## Appendix: Bond length and coupling anisotropy from the ¹³C–¹H doublet of aligned chloroform

### Problem

A model of ¹³C-labelled chloroform is dissolved in a weakly aligning medium. Its C–H bond, of fixed length $r$, lies on a threefold axis with mirror planes through it. The proton (spin 1) and the carbon (spin 2) are the only coupled spins, and shielding is omitted.

| Quantity | Value |
|---|---|
| Field $B_0$, along $z$ | 10 T |
| Doublet splitting, isotropic phase | 210 Hz |
| Doublet splitting, aligned phase | 164 Hz |
| $\gamma_1/2\pi$ (assumed) | 42.6 MHz/T |
| $\gamma_2/2\pi$ (assumed) | 10.7 MHz/T |
| Order parameter $S=\langle(3\cos^2\theta-1)/2\rangle$ (assumed) | 0.001 |

Here $\theta$ is the angle between bond and field. The isotropic coupling $J$ is assumed positive and equal in both phases. As $S$ grows from zero, the splitting shrinks without passing through zero.

(a) Find the line positions and the effective dipolar coupling $D$.
(b) Find $r$ for assumed coupling anisotropies $\Delta J=J_\parallel-J_\perp$ of −300, 0 and +300 Hz.
(c) Can a second spectrum, taken at $2S$ with $r$, $J$ and $\Delta J$ unchanged, decide between these values?

### Solution

**Effective coupling.** All Hamiltonians are divided by $h$, so couplings are in Hz. Let $\mathbf n$ be the unit vector along the bond. The direct dipolar interaction is

$$H_{DD}=-R_{DD}\,[3(\mathbf I_1\!\cdot\mathbf n)(\mathbf I_2\!\cdot\mathbf n)-\mathbf I_1\!\cdot\mathbf I_2],\qquad R_{DD}=\frac{b}{r^3},\quad b=\frac{\mu_0\hbar\gamma_1\gamma_2}{8\pi^2}.$$

By symmetry the $J$ tensor is axial about $\mathbf n$. With $J=(J_\parallel+2J_\perp)/3$,

$$H_J=J\,\mathbf I_1\!\cdot\mathbf I_2+\frac{\Delta J}{3}\,[3(\mathbf I_1\!\cdot\mathbf n)(\mathbf I_2\!\cdot\mathbf n)-\mathbf I_1\!\cdot\mathbf I_2].$$

Both brackets are the same operator, so their coefficients merge into $-R_{\rm eff}$, where

$$R_{\rm eff}=R_{DD}-\frac{\Delta J}{3}.$$

Take molecular reorientation to be fast enough to average the couplings, and keep the terms that commute with $I_{1z}+I_{2z}$. The bracket then becomes $S\,(3I_{1z}I_{2z}-\mathbf I_1\!\cdot\mathbf I_2)$. With $D=-S R_{\rm eff}$ and $\nu_i=\gamma_iB_0/2\pi$,

$$H=-\nu_1I_{1z}-\nu_2I_{2z}+(J+2D)I_{1z}I_{2z}+\tfrac12(J-D)(I_1^+I_2^-+I_1^-I_2^+).$$

**(a) Line positions.** Write $\Sigma=\nu_1+\nu_2$, $\Delta=\nu_1-\nu_2$ and $A=J+2D$. The states $|{+}{+}\rangle$ and $|{-}{-}\rangle$ have energies $A/4\mp\Sigma/2$. The states $|{+}{-}\rangle$ and $|{-}{+}\rangle$ form the block

$$\begin{pmatrix}-A/4-\Delta/2&(J-D)/2\\(J-D)/2&-A/4+\Delta/2\end{pmatrix},$$

with eigenvalues $-A/4\mp Q/2$, where $Q=\sqrt{\Delta^2+(J-D)^2}$. Energy differences give the four lines

$$\nu_{\rm H}=\tfrac12(\Sigma+Q\pm A),\qquad \nu_{\rm C}=\tfrac12(\Sigma-Q\pm A).$$

Each doublet is split by $|J+2D|$, whatever the value of $Q$.

In the isotropic phase $S=0$, so $J$ = 210 Hz. In the aligned phase $J+2D$ stays positive, because the splitting never closes. Hence

$D$ = (164 Hz − 210 Hz)/2 = −23 Hz.

The flip-flop term moves the centre of the proton doublet from $\nu_1$ by

$$\frac{Q-\Delta}{2}=\frac{(J-D)^2}{2(Q+\Delta)},$$

which is 4.25 × 10⁻⁵ Hz for $\Delta$ = 319 MHz. The carbon doublet moves by the same amount in the opposite direction.

**(b) Bond length.** The measured $D$ fixes

$R_{\rm eff}=-D/S$ = 23 kHz.

The assumed gyromagnetic ratios give $b$ = 30.2 kHz Å³. Solving $R_{\rm eff}=b/r^3-\Delta J/3$ for $r$ yields

$$r=\left(\frac{b}{R_{\rm eff}+\Delta J/3}\right)^{1/3}.$$

| $\Delta J$ / Hz | $R_{DD}$ / kHz | $r$ / Å |
|---|---|---|
| −300 | 22.90 | 1.0967 |
| 0 | 23.00 | 1.0951 |
| +300 | 23.10 | 1.0935 |

These lengths belong to the model, since they rest on the assumed $S$ and gyromagnetic ratios.

**(c) Second alignment.** At $2S$ the splitting is

$$J-4S R_{\rm eff},$$

or 118 Hz for every row of the table. The second spectrum therefore cannot decide between them: $r$ and $\Delta J$ enter $H$ through the single combination $R_{\rm eff}$.

An independent value of $r$ removes the ambiguity, through $\Delta J=3(b/r^3-R_{\rm eff})$. Differentiation gives the sensitivity

$$\frac{d\Delta J}{dr}=-\frac{9b}{r^4},$$

which equals −189 kHz/Å at the bond length found for $\Delta J=0$. To first order, an error of +0.001 Å in $r$ thus changes the inferred $\Delta J$ by −189 Hz.

The inferred $\Delta J$ falls steadily as $r$ grows, and it crosses the three assumed anisotropies, drawn as horizontal lines, at the bond lengths found in (b). The plot shows $\Delta J=3(b/r^3-R_{\rm eff})$ against $r$, with $R_{\rm eff}$ held at 23 kHz and $b$ at 30.2 kHz Å³. Every point on the curve gives the same splittings at $S$ and at $2S$, so only an independent $r$ can single one out.

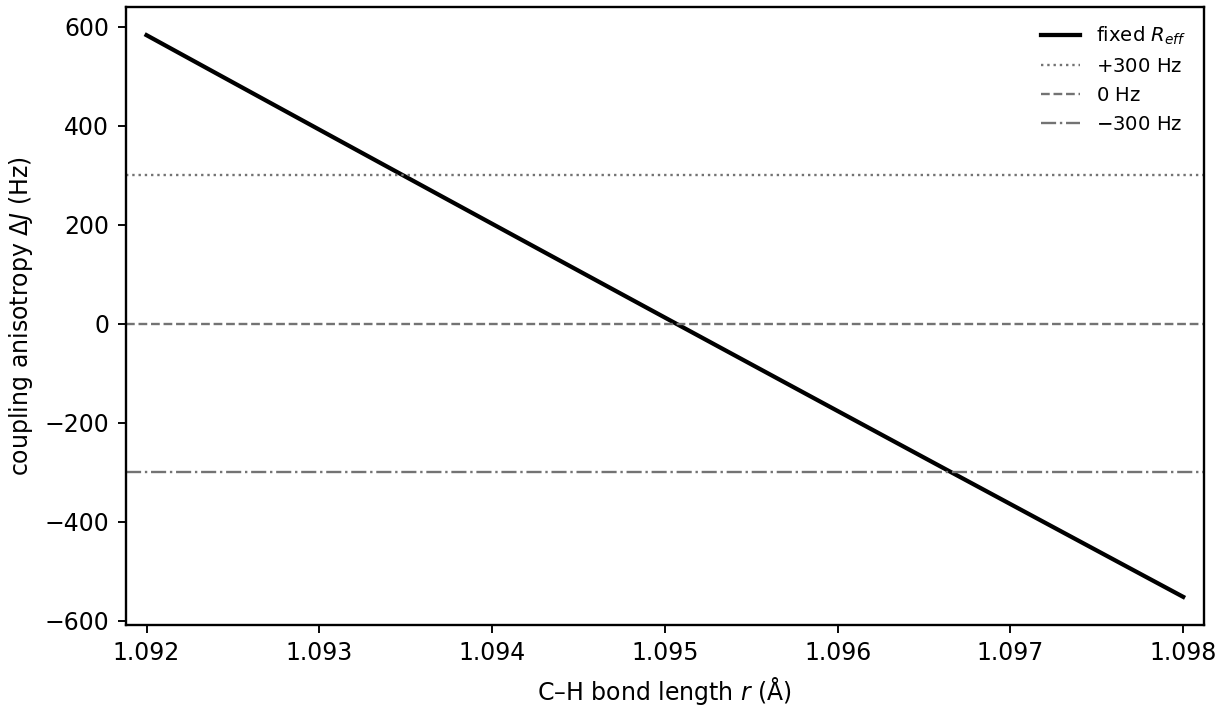

